# When is a metal stable on a compound semiconductor? The tie-line criterion

## Question

A metal M lies on a compound semiconductor AB at fixed temperature $T$ and pressure $p$. M may form binary compounds with A and with B.

1. Derive the condition on the formation free energies under which M and AB coexist without reacting. Prove that it is necessary and sufficient.
2. Interpret the condition in the Gibbs triangle.
3. Find the range of chemical potentials over which the contact is stable.
4. Show that the criterion needs the premise that AB is the sole compound of A and B.
5. Apply the result to a model contact of the kind W on GaAs.

## Premises and conventions

**P1.** Equilibrium at fixed $T$, $p$ and fixed amounts of the elements is the state of lowest Gibbs energy. Bulk phases alone contribute; interface and strain energies are set to zero.

**P2.** The phases are the pure elements M, A, B, the compound AB, and a finite number of M–A and M–B compounds. Each has a fixed composition. There are no solutions and no ternary compounds.

**P3.** AB is the sole compound of A and B.

**Zero of energy.** Free energies are counted from the pure elements in their stable forms at $T$ and $p$. This subtracts the same constant from all assemblies that contain the same amounts of the elements, so it leaves their order unchanged. Each pure element then has free energy zero.

**Normalisation.** Write an M–A compound as $\mathrm{M}_x\mathrm{A}$, with $x$ moles of M per mole of A. Its formation free energy per mole of A is $g_A(x)$. Likewise $\mathrm{M}_y\mathrm{B}$ has $g_B(y)$ per mole of B. The values $x=0$ and $y=0$ denote the pure elements, so $g_A(0)=g_B(0)=0$. A compound with formula $\mathrm{M}_p\mathrm{A}_q$ and formation free energy $G_f$ per mole of formula units contains $q$ moles of A, hence

$$x=\frac{p}{q},\qquad g_A(x)=\frac{G_f}{q}.$$

The same rule holds for B. The formation free energy of AB per mole of formula units is $g_{AB}$.

**Stability.** M is called stable on AB if, for all amounts $n>0$ of M and $N>0$ of AB, no other assembly of phases with the same amounts of the elements has a lower Gibbs energy.

## Part 1. The criterion

### Step 1: the competing reaction

Choose one phase $\mathrm{M}_x\mathrm{A}$ and one phase $\mathrm{M}_y\mathrm{B}$, where $x$ or $y$ may be zero. One mole of AB supplies one mole of A and one mole of B. The two products take up $x+y$ moles of M:

$$\mathrm{AB}+(x+y)\,\mathrm{M}\;\longrightarrow\;\mathrm{M}_x\mathrm{A}+\mathrm{M}_y\mathrm{B}. \tag{1}$$

M has free energy zero, so the change per mole of AB is

$$\Delta(x,y)=g_A(x)+g_B(y)-g_{AB}. \tag{2}$$

### Step 2: necessity

Let reaction (1) proceed by $\xi$ moles, starting from $N$ moles of AB and $n$ moles of M. The Gibbs energy becomes

$$G(\xi)=(N-\xi)\,g_{AB}+\xi\,[g_A(x)+g_B(y)]=N g_{AB}+\xi\,\Delta(x,y). \tag{3}$$

The amounts of AB and M must not become negative, which requires $\xi\le N$ and $\xi(x+y)\le n$. Since $N$ and $n$ are positive, some $\xi>0$ satisfies both.

If $\Delta(x,y)<0$ for one pair, this $\xi$ gives $G(\xi)<G(0)$, and M is not stable on AB. Stability therefore requires

$$g_A(x)+g_B(y)\ge g_{AB}\quad\text{for every pair }(x,y). \tag{4}$$

The pair $x=y=0$ is included. It gives $g_{AB}\le 0$, the stability of AB against its own elements.

### Step 3: sufficiency

Condition (4) compares the contact with one pair of products at a time. An arbitrary competing assembly may hold several M–A phases, several M–B phases, residual AB and free M. It must be shown that none of these mixtures wins either.

Let the assembly contain $\alpha$ moles of AB, amounts $a_i$ of the phases $\mathrm{M}_{x_i}\mathrm{A}$ (in moles of A), amounts $b_j$ of the phases $\mathrm{M}_{y_j}\mathrm{B}$ (in moles of B), and $m$ moles of free M. By P2 and P3 this list is complete. Conservation of A and of B gives

$$\alpha+\sum_i a_i=N,\qquad \alpha+\sum_j b_j=N.$$

Subtracting one from the other shows that the two sums are equal:

$$\sum_i a_i=\sum_j b_j=N-\alpha\equiv s\ge 0. \tag{5}$$

Conservation of M fixes $m=n-\sum_i a_i x_i-\sum_j b_j y_j$, which must not be negative. This restricts the admissible assemblies but adds no energy, because free M has free energy zero.

Define the lowest values

$$g_A^*=\min_x g_A(x),\qquad g_B^*=\min_y g_B(y),\qquad \Delta^*=g_A^*+g_B^*-g_{AB}. \tag{6}$$

The minima exist because the number of phases is finite. The Gibbs energy of the assembly is

$$G'=\alpha g_{AB}+\sum_i a_i g_A(x_i)+\sum_j b_j g_B(y_j).$$

Subtract $Ng_{AB}=(\alpha+s)g_{AB}$, then add and subtract $s g_A^*$ and $s g_B^*$, using (5):

$$G'-Ng_{AB}=\sum_i a_i\,[g_A(x_i)-g_A^*]+\sum_j b_j\,[g_B(y_j)-g_B^*]+s\,\Delta^*. \tag{7}$$

The first two sums are non-negative by the definition of the minima. The pair that attains the minima is one of the pairs in (4), so (4) gives $\Delta^*\ge0$. Hence $G'\ge Ng_{AB}$, and $Ng_{AB}$ is the Gibbs energy of unreacted M and AB. This proves sufficiency.

### Result

Under P1–P3, M is stable on AB **if and only if**

$$\boxed{\,g_A(x)+g_B(y)\ge g_{AB}\ \text{ for all pairs }\mathrm{M}_x\mathrm{A},\ \mathrm{M}_y\mathrm{B}\quad\Longleftrightarrow\quad \Delta^*\ge 0\,} \tag{8}$$

with $x=0$ and $y=0$ included.

If $\Delta^*>0$, equality $G'=Ng_{AB}$ in (7) requires $s=0$. Then all $a_i$ and $b_j$ vanish, and unreacted M with AB is the unique equilibrium. If $\Delta^*=0$, the pair that attains the minima can coexist with M and AB at the same total Gibbs energy.

## Part 2. The tie lines

In the Gibbs triangle each phase is a point given by its atomic fractions, and a mixture of two phases lies on the segment between them. The segment from M to AB consists of the points with equal fractions of A and B.

Take one mole of atoms on the segment from $\mathrm{M}_x\mathrm{A}$ to $\mathrm{M}_y\mathrm{B}$, with $u$ moles of atoms in the first phase and $v$ in the second. The fraction of A in the first phase is $1/(1+x)$, and that of B in the second is $1/(1+y)$. The crossing with the segment M–AB therefore satisfies

$$u+v=1,\qquad \frac{u}{1+x}=\frac{v}{1+y}.$$

The solution is

$$u=\frac{1+x}{2+x+y},\qquad v=\frac{1+y}{2+x+y}, \tag{9}$$

and the fraction of M at the crossing is

$$c_M=u\,\frac{x}{1+x}+v\,\frac{y}{1+y}=\frac{x+y}{2+x+y}. \tag{10}$$

At this composition the same atoms can form either pair of phases. One mole of atoms contains $1/(2+x+y)$ moles of A and as many of B. The free energy of the pair $\mathrm{M}_x\mathrm{A}+\mathrm{M}_y\mathrm{B}$ minus that of M + AB, per mole of atoms, is thus

$$\frac{g_A(x)+g_B(y)-g_{AB}}{2+x+y}=\frac{\Delta(x,y)}{2+x+y}. \tag{11}$$

The denominator is positive, so the sign of $\Delta(x,y)$ decides which of the two crossing lines has the lower free energy. Criterion (8) states that the line M–AB is not undercut at any of its crossings. It is then a tie line, a segment whose end phases coexist in equilibrium.

## Part 3. The window of chemical potentials

Let $\mu_M,\mu_A,\mu_B$ be the chemical potentials counted from the pure elements. Coexistence of M and AB requires

$$\mu_M=0,\qquad \mu_A+\mu_B=g_{AB}. \tag{12}$$

Forming $\mathrm{M}_x\mathrm{A}$ from elements at these potentials changes the free energy by $g_A(x)-\mu_A-x\mu_M=g_A(x)-\mu_A$ per mole of A. The compound has no driving force to form if this is non-negative. The same argument holds for $\mathrm{M}_y\mathrm{B}$. Applied to all phases, it gives

$$\mu_A\le g_A^*,\qquad \mu_B\le g_B^*. \tag{13}$$

Insert $\mu_A=g_{AB}-\mu_B$ into the first inequality:

$$g_{AB}-g_A^*\;\le\;\mu_B\;\le\;g_B^*. \tag{14}$$

The width of this interval is $g_B^*-(g_{AB}-g_A^*)=\Delta^*$. The interval contains at least one value if and only if $\Delta^*\ge0$, which is criterion (8) again. The margin $\Delta^*$ is thus also the range of $\mu_B$ that the contact tolerates.

With the activity defined by $\mu_B=RT\ln a_B$, relative to pure B, the limits become

$$a_B^{\min}=\exp\frac{g_{AB}-g_A^*}{RT},\qquad a_B^{\max}=\exp\frac{g_B^*}{RT},\qquad \frac{a_B^{\max}}{a_B^{\min}}=\exp\frac{\Delta^*}{RT}. \tag{15}$$

Above the upper limit, the M–B phase with the lowest $g_B$ has a driving force to form. Below the lower limit, the M–A phase with the lowest $g_A$ has one. If that phase is a pure element, the limit marks its precipitation.

## Part 4. Why P3 is needed

Suppose that a second compound $\mathrm{A}_2\mathrm{B}$ exists, with formation free energy $g_{A_2B}$ per mole of formula units. A further reaction is then possible:

$$2\,\mathrm{AB}+y\,\mathrm{M}\longrightarrow \mathrm{A}_2\mathrm{B}+\mathrm{M}_y\mathrm{B},\qquad \Delta'=g_{A_2B}+g_B(y)-2g_{AB}. \tag{16}$$

A counterexample shows that (4) does not control its sign. Let $\varepsilon>0$ be an energy per mole. Let there be no M–A compound and one M–B compound, with

$$g_{AB}=-4\varepsilon,\qquad g_{A_2B}=-7\varepsilon,\qquad g_B(y)=-2\varepsilon.$$

- The pair sums in (4) are $0$ and $-2\varepsilon$. Both lie above $-4\varepsilon$, so (4) holds.
- AB is stable against $\mathrm{A}_2\mathrm{B}$ and B: the reaction $2\,\mathrm{AB}\to\mathrm{A}_2\mathrm{B}+\mathrm{B}$ costs $-7\varepsilon+8\varepsilon=\varepsilon$.
- Reaction (16) has $\Delta'=-7\varepsilon-2\varepsilon+8\varepsilon=-\varepsilon<0$.

M therefore reacts with AB although every pair in (4) passes. Without P3, condition (4) remains necessary, since Step 2 did not use P3, but it is no longer sufficient.

## Part 5. Numerical illustration: a model of the kind W on GaAs

Consider a model contact in which M takes the role of W, A that of Ga and B that of As. The anneal temperature is 900 K. The set of compounds and all formation free energies below are assumed, so the verdict belongs to the model and not to the real materials. P1–P3 are taken to hold.

The assumed values at the anneal temperature, per mole of formula units, are:

- AB: −70 kJ/mol
- MA: −10 kJ/mol
- MB₂: −80 kJ/mol
- M₂B₃: −135 kJ/mol

**Normalise.** MA contains one mole of A, so $x=1$ and $g_A(1)$ = −10 kJ/mol. MB₂ contains two moles of B, so $y=1/2$ and $g_B(1/2)$ = −40 kJ/mol. M₂B₃ contains three moles of B, so $y=2/3$ and $g_B(2/3)$ = −45 kJ/mol.

**Test all pairs.** Equation (2) gives:

| Phase with A | Phase with B | M consumed per AB, $x+y$ | $\Delta(x,y)$ in kJ/mol |
|---|---|---|---|
| A | B | 0 | 70 |
| A | MB₂ | 1/2 | 30 |
| A | M₂B₃ | 2/3 | 25 |
| MA | B | 1 | 60 |
| MA | MB₂ | 3/2 | 20 |
| MA | M₂B₃ | 5/3 | 15 |

The smallest entry belongs to MA with M₂B₃, the phases with the lowest $g_A$ and $g_B$. Hence $\Delta^*$ = 15 kJ/mol. It is positive, so **the model metal is stable on the model semiconductor**.

**Effect of the normalisation.** Per mole of formula units, both M–B compounds have a lower formation free energy than AB. Comparing these raw values would wrongly suggest a reaction. Per mole of B the order is reversed, and (8) holds.

**Activity window.** From (15), the activity of B at the contact may lie between 3.29 × 10⁻⁴ and 0.00245, a ratio of 7.42. Below this window MA has a driving force to form; above it M₂B₃ has one.

The free energy change on forming each compound from the elements at their chemical potentials is plotted against $\mu_B$, with $\mu_M=0$, $\mu_A=g_{AB}-\mu_B$ and the assumed formation free energies at 900 K held fixed. No compound has a driving force to form between $\mu_B$ = −60 kJ/mol, where the line of MA crosses zero, and −45 kJ/mol, where that of M₂B₃ does. The line of MB₂ lies above that of M₂B₃ throughout, so MB₂ does not set the upper limit.

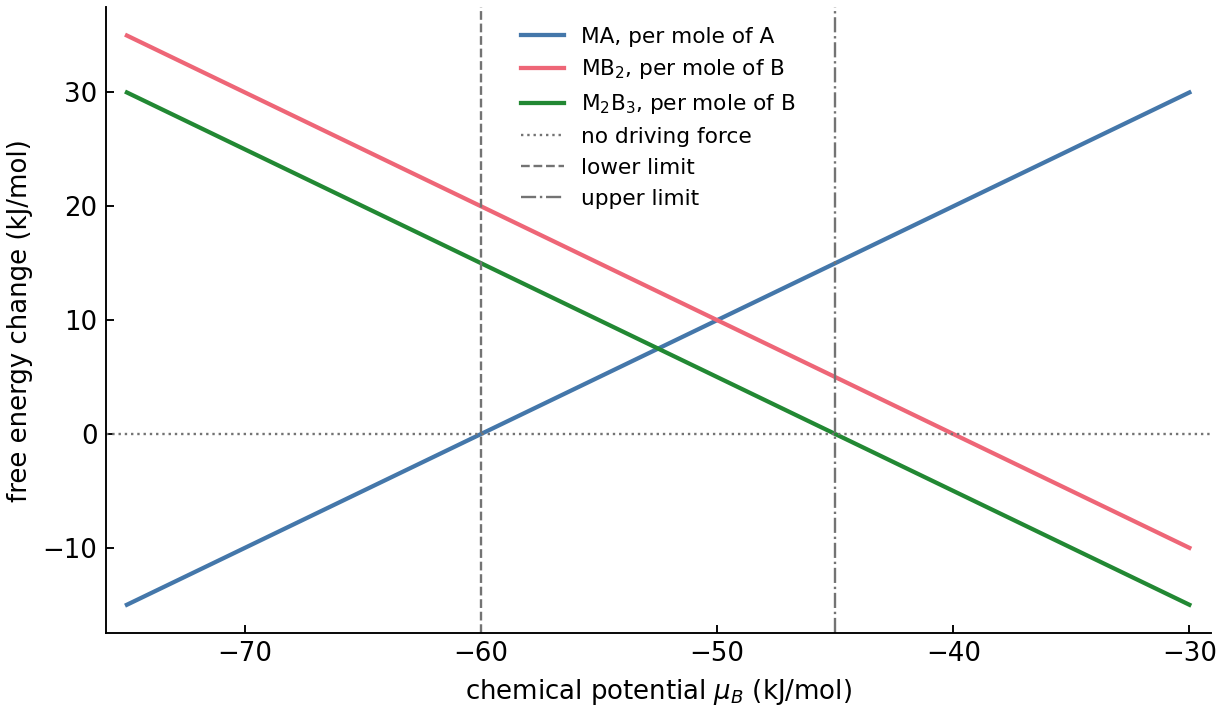

**Threshold.** With the other values kept, $\Delta^*$ falls to zero when the formation free energy of M₂B₃ reaches $3\,(g_{AB}-g_A^*)$ = −180 kJ/mol per mole of formula units. For a value below this threshold, the reaction to MA and M₂B₃ lowers the Gibbs energy, so the model metal is not stable on AB.